\section*{Hard-sphere radius for a Born--Mayer collision: which energy goes in, and why is the recoil spectrum flat?}

\textbf{Question.} I am modelling single collisions of 200 eV B ions with Si atoms. The repulsion between the two atoms is taken as
\begin{equation}
V(r)=A\,e^{-r/b},\qquad A>0,\quad b>0,
\label{eq:V}
\end{equation}
with $r$ the distance between the centres. My notes replace the pair by hard spheres with centre distance
\begin{equation}
R=b\ln\frac{A}{E_c}
\label{eq:claim}
\end{equation}
at contact, and then use the cross-section $\pi R^2$ and a recoil energy spread evenly between zero and its maximum. Three things are unclear to me. Is $E_c$ the energy of the ion or something smaller? Where does the condition $E_c<A$ come from? And does the flat spectrum follow from the exponential potential or from the spheres?

\bigskip
\textbf{Answer.} $E_c$ is the kinetic energy of the relative motion, which is smaller than the ion energy. The condition $E_c<A$ makes the turning distance positive. The flat spectrum follows from the spheres; the exponential potential enters through the value of $R$. Here is the full derivation.

\subsection*{Premises and notation}

An ion of mass $M_1$ and kinetic energy $E$ meets a free atom of mass $M_2$ at rest. The motion is classical and non-relativistic, no energy goes into electronic excitation, and the two particles interact with each other alone through the potential (\ref{eq:V}), which vanishes at infinite distance. The impact parameter $p$ is the distance by which the undeflected path of the ion would miss the target centre. The recoil energy $T$ is the kinetic energy of the target atom after the collision, measured in the laboratory frame. The beam is uniform: its impact points are spread evenly over the plane perpendicular to the beam.

\subsection*{Step 1: the energy available for approach}

Let $\mathbf r=\mathbf r_1-\mathbf r_2$ point from the target to the ion. The forces on the two particles are opposite, $M_1\ddot{\mathbf r}_1=\mathbf F$ and $M_2\ddot{\mathbf r}_2=-\mathbf F$. Dividing each equation by its mass and subtracting gives
\begin{equation}
\mu\,\ddot{\mathbf r}=\mathbf F=\frac{A}{b}\,e^{-r/b}\,\hat{\mathbf r},
\qquad \mu=\frac{M_1M_2}{M_1+M_2}.
\label{eq:rel}
\end{equation}
Adding the two equations instead shows that the centre of mass moves at constant velocity. Before the collision the target is at rest, so the relative speed equals the ion speed $v$, with $E=M_1v^2/2$. The centre of mass moves at $M_1v/(M_1+M_2)$ and carries the kinetic energy
\begin{equation}
\frac{M_1+M_2}{2}\left(\frac{M_1v}{M_1+M_2}\right)^2=\frac{M_1}{M_1+M_2}\,E .
\end{equation}
This part is fixed by momentum conservation and cannot be turned into potential energy. What remains is the energy of relative motion,
\begin{equation}
E_c=\frac{\mu v^2}{2}=\frac{M_2}{M_1+M_2}\,E .
\label{eq:Ec}
\end{equation}
This answers the first question: at closest approach in a head-on collision both atoms move together at the centre-of-mass velocity, and the potential energy is $E_c$, not $E$.

\subsection*{Step 2: the head-on turning distance}

For $p=0$ the relative motion runs along a line. Equation (\ref{eq:rel}) conserves the energy
\begin{equation}
\frac{\mu\dot r^2}{2}+A\,e^{-r/b}=E_c .
\label{eq:energy}
\end{equation}
The kinetic term cannot be negative, so the motion is confined to distances with $V(r)\le E_c$. Since $V$ falls strictly with $r$, the boundary of this region is the single distance $R$ at which $V(R)=E_c$:
\begin{equation}
A\,e^{-R/b}=E_c\quad\Longrightarrow\quad R=b\ln\frac{A}{E_c}.
\label{eq:R}
\end{equation}
The logarithm is positive exactly when $E_c<A$. For $E_c>A$ the kinetic term in (\ref{eq:energy}) is still positive at $r=0$, because the potential (\ref{eq:V}) reaches no more than the finite height $A$ there. The centres would then meet without a turning point. For $E_c=A$ the turning distance is zero. In terms of the ion energy the condition reads
\begin{equation}
E<\frac{M_1+M_2}{M_2}\,A .
\end{equation}

That the particles reach $R$ in finite time and separate again can be read from the solution itself. With $t=0$ at closest approach,
\begin{equation}
r(t)=R+2b\ln\cosh\frac{vt}{2b}.
\label{eq:traj}
\end{equation}
To verify it, use $A\,e^{-R/b}=E_c$ and differentiate:
\begin{equation}
\dot r=v\tanh\frac{vt}{2b},\qquad
V(r(t))=\frac{E_c}{\cosh^2(vt/2b)} .
\end{equation}
The kinetic energy is $E_c\tanh^2(vt/2b)$, and the sum of both energies is $E_c$ at every time. One more derivative gives
\begin{equation}
\mu\ddot r=\frac{\mu v^2}{2b\cosh^2(vt/2b)}=\frac{V(r(t))}{b},
\end{equation}
which is the equation of motion (\ref{eq:rel}). The relative velocity goes from $-v$ long before the collision to $+v$ long after it: a head-on collision reverses it.

\subsection*{Step 3: put spheres in place of the potential}

Now comes the model assumption. For a collision at ion energy $E$, replace (\ref{eq:V}) by smooth, rigid, elastic spheres whose centres are a distance $R(E)$ apart at contact. $R$ is thus the sum of the two sphere radii, and it is held fixed during the collision. How the sum is divided between ion and target does not matter below, because the relative motion contains the centre distance alone.

In relative coordinates a point moves with velocity $\mathbf v=v\hat{\mathbf z}$ towards a fixed sphere of radius $R$. If $p\ge R$, its straight path does not enter the sphere, and no momentum is transferred. If $p<R$, it touches the sphere at $\mathbf r=R\hat{\mathbf n}$. Let $\alpha$ be the angle between the outward normal $\hat{\mathbf n}$ and the reversed direction of incidence $-\hat{\mathbf z}$. The geometry of the contact point gives
\begin{equation}
\sin\alpha=\frac pR,\qquad \hat{\mathbf n}\cdot\hat{\mathbf z}=-\cos\alpha .
\label{eq:geom}
\end{equation}

Smooth spheres exert no tangential force, so the ion receives an impulse $J\hat{\mathbf n}$ and the target receives $-J\hat{\mathbf n}$. The relative velocity changes to $\mathbf v'=\mathbf v+(J/\mu)\hat{\mathbf n}$. An elastic collision leaves its magnitude unchanged:
\begin{equation}
0=|\mathbf v'|^2-|\mathbf v|^2
=\frac J\mu\left(\frac J\mu-2v\cos\alpha\right).
\end{equation}
The root $J=0$ would let the spheres move into each other, since the normal velocity at contact points inwards. The other root is the collision:
\begin{equation}
J=2\mu v\cos\alpha .
\label{eq:J}
\end{equation}

\subsection*{Step 4: the recoil energy}

The target starts at rest and leaves with momentum of magnitude $J$. Its energy is therefore
\begin{equation}
T=\frac{J^2}{2M_2}=\frac{2\mu^2v^2}{M_2}\cos^2\alpha .
\end{equation}
Inserting $v^2=2E/M_1$ and $\cos^2\alpha=1-p^2/R^2$ gives
\begin{equation}
T=T_m\left(1-\frac{p^2}{R^2}\right),\qquad
T_m=\frac{4M_1M_2}{(M_1+M_2)^2}\,E .
\label{eq:T}
\end{equation}
The largest transfer $T_m$ belongs to $p=0$. It does not contain $R$. The exponential potential gives the same $T_m$ at $p=0$, because by Step 2 it also reverses the relative velocity. The replacement thus preserves both the closest distance and the energy transfer of a head-on collision.

\subsection*{Step 5: cross-section and flat spectrum}

A cross-section is the area of the impact plane that leads to a stated outcome. Contact occurs for $p<R$, a disc of area
\begin{equation}
\sigma=\pi R^2=\pi b^2\ln^2\frac{A}{E_c}.
\label{eq:sigma}
\end{equation}
By (\ref{eq:T}), a recoil energy above some value $T$ requires $p^2<R^2(1-T/T_m)$. This is a smaller disc, of area
\begin{equation}
\sigma(>T)=\pi R^2\left(1-\frac{T}{T_m}\right),\qquad 0\le T\le T_m .
\label{eq:cum}
\end{equation}
The area per interval of recoil energy is minus its derivative:
\begin{equation}
\frac{d\sigma}{dT}=\frac{\pi R^2}{T_m},\qquad 0<T<T_m .
\label{eq:flat}
\end{equation}
The right-hand side does not depend on $T$. After division by $\sigma$ it becomes the probability density $1/T_m$, which is the uniform spectrum. The reason is visible in (\ref{eq:T}): $T$ is linear in $p^2$, and a uniform beam spreads $p^2$ evenly, since a ring of the impact plane has area $2\pi p\,dp=\pi\,d(p^2)$.

The same fact can be stated in angles. Let $\theta$ be the angle between $\mathbf v$ and $\mathbf v'$, the scattering angle in the centre-of-mass frame. From (\ref{eq:geom}) and (\ref{eq:J}),
\begin{equation}
\cos\theta=1-2\cos^2\alpha=\frac{2p^2}{R^2}-1 .
\end{equation}
Hence $T=T_m\sin^2(\theta/2)$, and $\pi\,d(p^2)=(\pi R^2/2)\,d(\cos\theta)$. A ring of directions has solid angle $2\pi\,|d(\cos\theta)|$, so
\begin{equation}
\frac{d\sigma}{d\Omega}=\frac{R^2}{4}.
\end{equation}
Hard spheres scatter isotropically in the centre-of-mass frame, and integration over the full solid angle $4\pi$ returns $\pi R^2$.

\subsection*{Step 6: what the energy dependence does}

At fixed masses $E_c$ is proportional to $E$. Halving the ion energy therefore adds $b\ln2$ to $R$, whatever the value of $A$. Differentiating (\ref{eq:sigma}) gives
\begin{equation}
\frac{d\sigma}{dE}=-\frac{2\pi bR}{E}<0 ,
\end{equation}
so slower ions see larger spheres. At each fixed energy the spectrum stays flat, while its height and its upper end change with $E$.

The mean recoil energy per collision is $T_m/2$. The stopping cross-section, which is the recoil energy integrated over the impact plane, is
\begin{equation}
S=\int_0^{T_m}T\,\frac{d\sigma}{dT}\,dT=\frac{\pi R^2T_m}{2}.
\label{eq:S}
\end{equation}
It contains a falling factor $R^2$ and a rising factor $T_m$. With $L=\ln(A/E_c)=R/b$ and $dL/dE=-1/E$,
\begin{equation}
\frac{dS}{dE}=\frac{\pi b^2}{2}\,\frac{T_m}{E}\,L(L-2).
\end{equation}
For $L>2$ the stopping cross-section rises with energy, and for $0<L<2$ it falls. Its maximum lies at $R=2b$, which means
\begin{equation}
E_*=\frac{M_1+M_2}{M_2}\,A\,e^{-2}.
\label{eq:Estar}
\end{equation}

\subsection*{Step 7: what the spheres leave out}

To answer the third question fully, compare with the deflection by the exponential potential itself at $p>0$. Angular momentum conservation gives $r^2\dot\varphi=vp$ for the polar angle $\varphi$ of the relative motion, counted as positive in the sense of rotation. Energy conservation gives
\begin{equation}
\dot r^2=v^2\left(1-\frac{V(r)}{E_c}-\frac{p^2}{r^2}\right).
\end{equation}
Write $u=1/r$ and
\begin{equation}
f(u)=\frac{V(1/u)}{E_c}=\exp\left(-\frac{1/u-R}{b}\right).
\end{equation}
The path from infinity to the closest distance $1/u_0$ sweeps the angle
\begin{equation}
\varphi_0=\int_0^{u_0}\frac{p\,du}{\sqrt{1-f(u)-p^2u^2}},
\qquad f(u_0)+p^2u_0^2=1 .
\label{eq:phi}
\end{equation}
The left side of the condition for $u_0$ rises strictly from zero without bound, so $u_0$ exists and is unique. The outgoing half of the path mirrors the incoming half, and the scattering angle is $\theta=\pi-2\varphi_0$. Replace the 1 under the root by $f(u_0)+p^2u_0^2$ and substitute $u=u_0\sin s$:
\begin{equation}
\varphi_0=\int_0^{\pi/2}\frac{p\,u_0\cos s\;ds}
{\sqrt{f(u_0)-f(u_0\sin s)+p^2u_0^2\cos^2 s}} .
\label{eq:phis}
\end{equation}
Because $f$ rises strictly, $f(u_0)-f(u_0\sin s)$ is positive for $s<\pi/2$. Dropping it would make the integrand equal to 1 and the integral equal to $\pi/2$. Hence $\varphi_0<\pi/2$ and $\theta>0$ at every finite impact parameter.

The momentum transfer has magnitude $\mu|\mathbf v'-\mathbf v|=2\mu v\sin(\theta/2)$ for any elastic collision, which again gives
\begin{equation}
T=T_m\sin^2\frac\theta2=T_m\cos^2\varphi_0 .
\label{eq:TBM}
\end{equation}
The exponential potential therefore produces some recoil even for $p\ge R$, where the spheres produce none. The area of the impact plane with $T>0$ is unbounded for the potential and equals $\pi R^2$ for the spheres. So the finite cross-section and the flat spectrum are properties of the replacement, with its size matched to the potential at $p=0$.

\subsection*{Numerical illustration: 200 eV B on Si}

Take the masses 11.009 amu for B and 28.085 amu for Si. The potential parameters are assumed, not measured: $A=$ 1200 eV and $b=$ 0.22 \AA. The results below belong to this model pair.

Equation (\ref{eq:Ec}) gives $E_c=$ 143.7 eV. This is below $A$, so (\ref{eq:R}) applies:
\begin{itemize}
\item centre distance at contact: $R=$ 0.467 \AA;
\item cross-section: $\pi R^2=$ 0.685 \AA$^2$;
\item maximum transfer: $T_m=$ 161.8 eV;
\item mean recoil energy per sphere collision: $T_m/2=$ 80.9 eV;
\item stopping cross-section: $S=$ 55.4 eV \AA$^2$.
\end{itemize}

The flat spectrum turns questions about recoils into ratios of lengths on the energy axis. The share of sphere collisions that transfer more than 40 eV is, by (\ref{eq:cum}), $1-T/T_m=$ 0.753.

At half the ion energy the contact distance grows by $b\ln2$ to 0.619 \AA. The maximum of $S$ lies at $E_*=$ 226 eV by (\ref{eq:Estar}). The ion energy is below this value, so in this model the stopping cross-section is still rising with energy.

The ion energy $E$ is varied in the plot of the stopping cross-section $S$, with both masses, $A=$ 1200 eV and $b=$ 0.22 \AA{} held fixed. The curve rises steeply to its maximum at $E_*$, marked by the vertical line, and then falls more gradually as the shrinking factor $R^2$ outweighs the growing $T_m$.

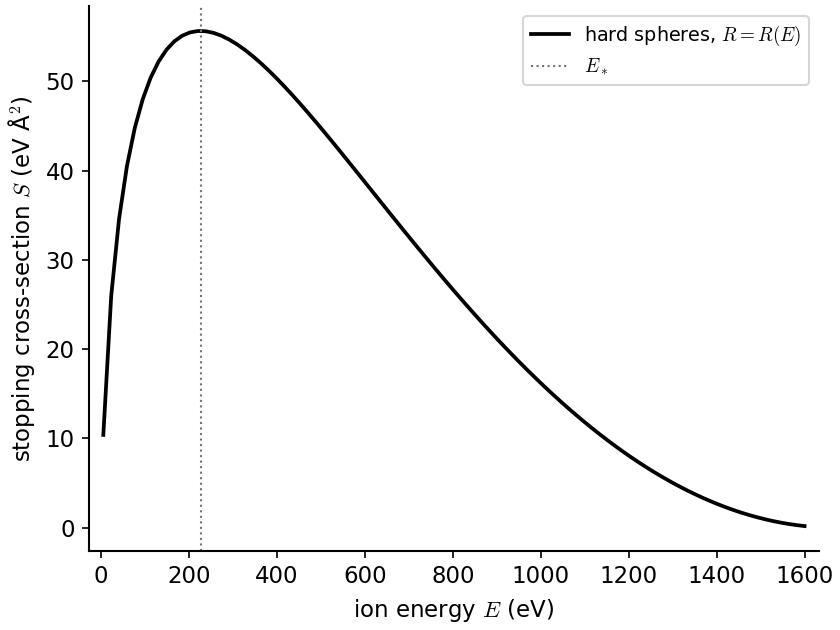

Finally, test the edge of the disc. At $p=R$ the spheres transfer nothing. For the exponential potential at the same impact parameter, (\ref{eq:phis}) and (\ref{eq:TBM}) give $\theta=$ 56.3 degrees and $T=$ 36.0 eV.